# Dipole shielding of a free ion: dropping the fixed nucleus

## 1. Premises and definitions

- Point nucleus of charge $Ze$ and mass $M$; $N$ electrons of charge $-e$ ($e>0$) and mass $m$. Nonrelativistic Coulomb Hamiltonian, SI units.
- Applied field $F\hat{\mathbf z}$, static and uniform. Results are of first order in $F$. Italic $F$ is the field, upright F is fluorine.
- The zero-field state $\psi_0$, of energy $W_0$, is bound, isolated and nondegenerate. It therefore has definite parity, no first-order energy shift, and no field of its own at the nucleus.
- **Assumption under study:** the nucleus is held at rest.

Electron positions $\mathbf r_i$ are measured from the nucleus, with conjugate momenta $\mathbf p_i$. Define

$$D=\sum_i z_i,\qquad P=\sum_i p_{iz},\qquad \mathcal E=\frac{e}{4\pi\varepsilon_0}\sum_i\frac{z_i}{r_i^3}.$$

$\mathcal E$ is the $z$ component of the field that the electrons produce at the nucleus, and $[P,D]=-i\hbar N$. The total field there defines the shielding factor $\gamma$:

$$E_{\rm nuc}=F+\langle\mathcal E\rangle=(1-\gamma)F .$$

Complete screening is $\gamma=1$. Overscreening is $\gamma>1$: the field at the nucleus opposes the applied field.

## 2. The shielding theorem

Write the Hamiltonian with a factor $\lambda$ in the coupling. For the fixed nucleus $\lambda=1$; other values arise in Section 5.

$$H=H_0+e\lambda FD,\qquad H_0=\sum_i\frac{p_i^2}{2m}+V,$$

$$V=\frac{e^2}{4\pi\varepsilon_0}\Big(-\sum_i\frac{Z}{r_i}+\sum_{i<j}\frac1{r_{ij}}\Big).$$

$P$ generates a common translation of all electrons. This leaves the kinetic energy and each $r_{ij}$ unchanged, so the nuclear attraction is the one term that contributes to the commutator:

$$\frac i\hbar[P,H_0]=\sum_i\frac{\partial V}{\partial z_i}=Ze\,\mathcal E. \tag{1}$$

Put $\psi=\psi_0+F\psi_1$, with $(H_0-W_0)\psi_1=-e\lambda D\psi_0$. Insert (1) into $\langle\mathcal E\rangle=2F\,\mathrm{Re}\langle\psi_0|\mathcal E|\psi_1\rangle$:

$$Ze\langle\mathcal E\rangle=2F\,\mathrm{Re}\Big[\frac i\hbar\langle\psi_0|P(H_0-W_0)|\psi_1\rangle\Big]=-e\lambda F\,\frac i\hbar\langle\psi_0|[P,D]|\psi_0\rangle=-Ne\lambda F .$$

This is the hypervirial relation for the total electron momentum,

$$\frac i\hbar\langle[P,H]\rangle=Ze\langle\mathcal E\rangle+Ne\lambda F=0, \tag{2}$$

and it gives

$$\gamma=\lambda\,\frac NZ. \tag{3}$$

The proof used $H_0$ through (1) and the premises on $\psi_0$. It therefore survives the addition to $H_0$ of any parity-even term that commutes with $P$, provided the level stays bound, isolated and nondegenerate.

With $\lambda=1$, the **dipole shielding theorem**:

$$E_{\rm nuc}^{\rm fix}=F\Big(1-\frac NZ\Big). \tag{4}$$

A neutral atom screens completely, a cation partly, and an anion overscreens.

## 3. Coupled and uncoupled response

**Coupled Hartree–Fock.** The determinant $\Phi$ makes $\langle H\rangle$ stationary through first order in $F$, so the Coulomb and exchange potentials respond to the field. Premise: the orbital space contains the translated orbitals.

The translation $e^{-ibP/\hbar}$ by a distance $b$ is a product of identical one-electron unitary operators, so it maps a determinant to a determinant. It is an allowed variation, and stationarity requires

$$0=\frac{d}{db}\langle\Phi|e^{ibP/\hbar}He^{-ibP/\hbar}|\Phi\rangle\Big|_{b=0}=\frac i\hbar\langle\Phi|[P,H]|\Phi\rangle .$$

This is (2). Coupled Hartree–Fock obeys (3), although $\Phi$ is not an eigenfunction of $H$.

**Uncoupled schemes.** Replace the electron repulsion by a one-electron operator $U$, frozen at its zero-field form, and take a nondegenerate closed-shell determinant. $U$ stays centred on the nucleus when the electrons move, so (1) gains the term $G=(i/\hbar)\sum_i[p_{iz},U_i]$. Then

$$Ze\langle\mathcal E\rangle+\langle G\rangle+Ne\lambda F=0,\qquad \gamma_{\rm u}=\lambda\frac NZ+\frac{\langle G\rangle}{ZeF}.$$

$-\langle G\rangle$ is a net force of the frozen potential on the electrons. The pair forces that $U$ replaces sum to zero, but nothing makes $\langle G\rangle$ vanish.

A solvable case is $U=se^2/(4\pi\varepsilon_0r)$, with a screening constant $0<s<Z$. Here $G=-se\,\mathcal E$, so

$$\gamma_{\rm u}=\lambda\,\frac{N}{Z-s}, \tag{5}$$

which exceeds (3).

**Check on one orbital.** Use atomic units, $\lambda=1$, a particle mass $\mu$, $\zeta=Z-s$ and $k=\mu\zeta$. The 1s orbital and its first-order change per unit field are

$$\phi_0=\sqrt{k^3/\pi}\;e^{-kr},\qquad \phi_1=-\mu\Big(\frac r{k^2}+\frac{r^2}{2k}\Big)\cos\theta\;\phi_0 .$$

With $\langle1/r\rangle=k$, $\langle r^2\rangle=3/k^2$ and $\langle r^3\rangle=15/(2k^3)$,

$$2\Big\langle\phi_0\Big|\frac{\cos\theta}{r^2}\Big|\phi_1\Big\rangle=-\frac1\zeta,\qquad -2\langle\phi_0|z|\phi_1\rangle=\frac{9}{2\mu^3\zeta^4}.$$

The first expression is the induced field at the nucleus per unit $F$, in agreement with (5) for one electron. The second is the polarizability. The mass changes the polarizability and cancels from the shielding.

## 4. Where the fixed nucleus enters

It enters the Hamiltonian of Section 2 twice:

1. $H_0$ has no nuclear kinetic energy.
2. The energy of the nucleus in the applied field is a constant and was left out, which set $\lambda=1$.

Equation (2) with $\lambda=1$ says that the mean force on the electrons vanishes. By (4), the electric force on the nucleus is then

$$ZeE_{\rm nuc}^{\rm fix}=(Z-N)eF .$$

For an ion this is not zero, so (4) presupposes an outside force that cancels it. Without that force the ion accelerates. The electrons accelerate with it, and the mean force on them cannot vanish.

## 5. Releasing the nucleus

Let the nucleus have laboratory position $\mathbf X$ and momentum $\boldsymbol\Pi$, and the electrons $\mathbf x_i$ and $\boldsymbol\pi_i$. To separate the effect of mass from that of motion, add a constant non-electric force $f\hat{\mathbf z}$, proportional to $F$, that acts on the nucleus and not on the electrons. A free ion has $f=0$.

$$H_{\rm lab}=\frac{\Pi^2}{2M}+\sum_i\frac{\pi_i^2}{2m}+V+eF\Big(\sum_i x_{iz}-ZX_z\Big)-fX_z .$$

**Coordinates.** With the total mass $M_t=M+Nm$, set

$$\mathbf R=\frac{M\mathbf X+m\sum_i\mathbf x_i}{M_t},\qquad \mathbf r_i=\mathbf x_i-\mathbf X,\qquad\text{so that}\qquad X_z=R_z-\frac{m}{M_t}D .$$

If $\mathbf K$ is conjugate to $\mathbf R$, the chain rule gives

$$\boldsymbol\pi_i=\mathbf p_i+\frac m{M_t}\mathbf K,\qquad \boldsymbol\Pi=\frac M{M_t}\mathbf K-\sum_i\mathbf p_i .$$

**Kinetic energy.** The cross terms between $\mathbf K$ and $\mathbf p_i$ cancel, leaving

$$\frac{K^2}{2M_t}+\sum_i\frac{p_i^2}{2m}+\frac1{2M}\Big(\sum_i\mathbf p_i\Big)^2 .$$

The last term is the recoil energy. Its diagonal part replaces $m$ by the reduced mass $mM/(m+M)$. Its off-diagonal part is the mass polarization, $M^{-1}\sum_{i<j}\mathbf p_i\cdot\mathbf p_j$.

**Field terms.** Define

$$a=\frac{(Z-N)eF+f}{M_t}. \tag{6}$$

Since $\sum_ix_{iz}=D+NX_z$, the terms in $F$ and $f$ become

$$eFD-M_taX_z=-M_taR_z+(eF+ma)D .$$

**Separation.** The Hamiltonian splits into a centre-of-mass part and an internal part:

$$H_{\rm lab}=\Big[\frac{K^2}{2M_t}-M_taR_z\Big]+\Big[H_0+\frac1{2M}\Big(\sum_i\mathbf p_i\Big)^2+(eF+ma)D\Big]. \tag{7}$$

By Ehrenfest's theorem the centre of mass moves with acceleration $a$. The internal part has the form of Section 2, with the recoil energy added and with

$$\lambda=1+\frac{ma}{eF}. \tag{8}$$

In the accelerated frame each electron feels the inertial force $-ma$ besides $-eF$.

## 6. The correction

Apply the premises on $\psi_0$ to the zero-field internal Hamiltonian. The recoil energy is even under parity and commutes with $P$, so (1) and (3) still hold. Reduced mass and mass polarization change $\psi_0$ and $\psi_1$ but drop out of $\gamma$. The whole correction comes from $\lambda$:

$$E_{\rm nuc}=F\Big(1-\frac NZ\Big)-\frac{Nma}{Ze}. \tag{9}$$

**Held ion.** For $f=-(Z-N)eF$ the acceleration vanishes, and (9) returns (4) at any nuclear mass. What the theorem needs is $a=0$; an infinite mass is one way to obtain it.

**Free ion.** For $f=0$, equations (6) and (8) give

$$\lambda=1+\frac{(Z-N)m}{M_t}=\frac{M+Zm}{M+Nm},$$

and therefore

$$\boxed{E_{\rm nuc}=F\Big(1-\frac NZ\Big)\frac{M}{M+Nm}} \tag{10}$$

No expansion in $m/M$ has been made. To isolate the first correction, put $x=Nm/M$:

$$\frac{E_{\rm nuc}}F=\Big(1-\frac NZ\Big)+\Delta_1+\Delta_{\rm r},$$

$$\Delta_1=-\Big(1-\frac NZ\Big)x,\qquad \Delta_{\rm r}=\Big(1-\frac NZ\Big)\frac{x^2}{1+x}. \tag{11}$$

The first correction is a relative change $-x$ of the field at the nucleus. The remainder has the opposite sign and is smaller in magnitude by the factor $x/(1+x)$.

**Check by Newton's law.** In a stationary internal state $\langle D\rangle$ is constant, so the nucleus shares the acceleration $a$. For a free ion the electric force supplies it:

$$ZeE_{\rm nuc}=Ma=(Z-N)eF\,\frac M{M_t}.$$

This is (10). The nucleus takes the fraction $M/M_t$ of the net force, and the electrons take the rest.

**Consequences.**

- For a neutral atom $a=0$ and $\lambda=1$. Screening is complete at any nuclear mass.
- For an anion $\gamma-1=(N/Z-1)M/M_t>0$. Overscreening is reduced but persists at any nuclear mass: the ion accelerates against the applied field, and its positive nucleus needs a reversed field to follow.
- The translation argument of Section 3 applies unchanged to the internal Hamiltonian in (7), with determinants built in the $\mathbf r_i$. Coupled Hartree–Fock therefore gives (10).
- A coupled calculation that includes the recoil energy but keeps $\lambda=1$ gives (4). It describes the held ion.

## 7. Size for $\mathrm{F^-}$ and $\mathrm{Cl^-}$

Take free ions, as between collisions in a fluorine or chlorine plasma, each in a closed-shell $^1S$ level taken to satisfy the premises of Section 1. Both have $N=Z+1$, so

$$\frac{E_{\rm nuc}^{\rm fix}}F=-\frac1Z,\qquad \Delta_1=\frac xZ .$$

With the nucleus fixed, $\gamma=10/9$ for $\mathrm{F^-}$ and $\gamma=18/17$ for $\mathrm{Cl^-}$.

The given masses of the neutral atoms are 18.998403 amu for $^{19}\mathrm F$, 34.968853 amu for $^{35}\mathrm{Cl}$ and 36.965903 amu for $^{37}\mathrm{Cl}$. Masses are additive in the nonrelativistic treatment, so $M$ is the atomic mass minus $Zm$. No polarizability or excitation energy is needed.

| Quantity | $^{19}\mathrm{F^-}$ | $^{35}\mathrm{Cl^-}$ | $^{37}\mathrm{Cl^-}$ |
|---|---|---|---|
| $Z$, $N$ | 9, 10 | 17, 18 | 17, 18 |
| $M$ in amu | 18.9935 | 34.9595 | 36.9566 |
| $x=Nm/M$ | 2.888 × 10⁻⁴ | 2.825 × 10⁻⁴ | 2.672 × 10⁻⁴ |
| $1-\lambda$ | 2.89 × 10⁻⁵ | 1.57 × 10⁻⁵ | 1.48 × 10⁻⁵ |
| $E_{\rm nuc}/F$, fixed, from (4) | -0.1111111 | -0.0588235 | -0.0588235 |
| $E_{\rm nuc}/F$, free, from (10) | -0.1110790 | -0.0588069 | -0.0588078 |
| First correction $\Delta_1$ | 3.21 × 10⁻⁵ | 1.66 × 10⁻⁵ | 1.57 × 10⁻⁵ |
| Remainder $\Delta_{\rm r}$ | −9.27 × 10⁻⁹ | −4.69 × 10⁻⁹ | −4.20 × 10⁻⁹ |

**Fluoride against chloride.** The relative correction $x$ is set by the number of electrons per unit nuclear mass. Its ratio between $^{19}\mathrm{F^-}$ and $^{35}\mathrm{Cl^-}$ is 1.02. The absolute correction carries the further factor $1/Z$, and its ratio is 1.93.

**Isotope dependence.** Equation (4) has none. By (10), $E_{\rm nuc}/F$ for $^{35}\mathrm{Cl^-}$ lies above that for $^{37}\mathrm{Cl^-}$ by 8.97 × 10⁻⁷. The lighter ion overscreens less.

How light must the nucleus be for its motion to matter? The plot shows $E_{\rm nuc}/F$ against $M/m$ at fixed $Z=$ 9 and $N=$ 10: the held ion stays at $1-N/Z$, while the free ion of (10) falls in magnitude to half that value at $M=Nm$, where the first correction $\Delta_1$ alone would cancel the field entirely. The real $^{19}\mathrm{F^-}$ ion, at $M/m=$ 3.46 × 10⁴, lies far to the right, where the three curves have merged on this scale.

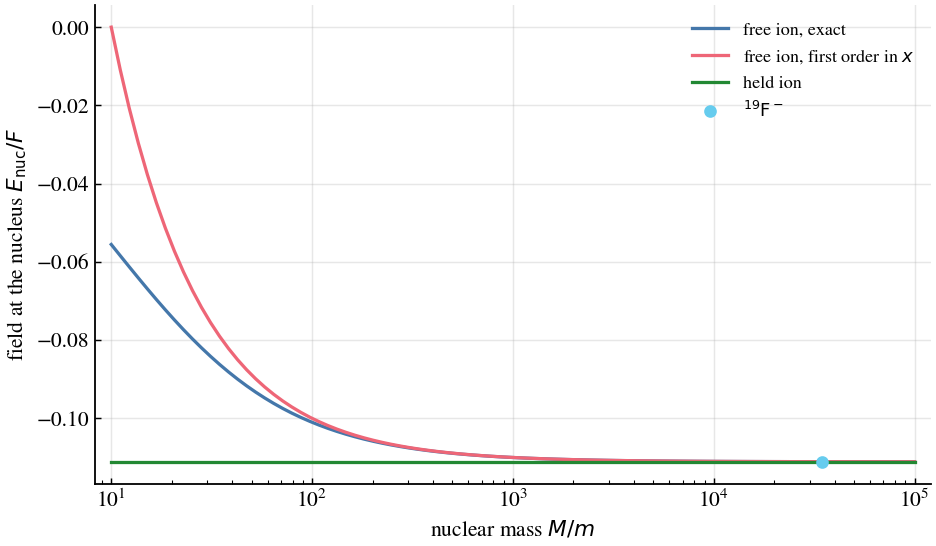

**In a given field.** At $F=$ 1000 V/cm the $^{19}\mathrm{F^-}$ ion accelerates against the field at 5.08 × 10¹¹ m/s². The field at its nucleus changes from -111.111 V/cm when held to -111.079 V/cm when free. For $^{35}\mathrm{Cl^-}$ the acceleration is 2.76 × 10¹¹ m/s², and the field changes from -58.824 V/cm to -58.807 V/cm.

**Against the uncoupling error.** Ten electrons fill the $n=1$ and $n=2$ shells of the screened Coulomb model. Its ground state is then nondegenerate, so (5) applies with $Z=9$ and $N=10$. Subtracting (3),

$$\gamma_{\rm u}-\gamma=\lambda\,\frac{Ns}{Z(Z-s)} .$$

For an assumed screening constant $s=$ 4, the model gives $\gamma_{\rm u}=$ 1.9999, against the coupled value 1.1111. The model's uncoupling error, 0.889, is 2.8 × 10⁴ times the change in $\gamma$ caused by releasing the nucleus.

For an anion the two effects have opposite signs: freezing this potential raises $\gamma$, and releasing the nucleus lowers it. They cancel when $\lambda N/(Z-s)=N/Z$, that is, at

$$s_*=Z(1-\lambda)=\frac{Z(N-Z)m}{M_t}.$$

For $^{19}\mathrm{F^-}$ this is $s_*=$ 2.60 × 10⁻⁴. In this model any larger frozen screening constant outweighs the nuclear-motion correction and puts $\gamma_{\rm u}$ above $N/Z$, whereas the coupled value for the free anion lies below $N/Z$.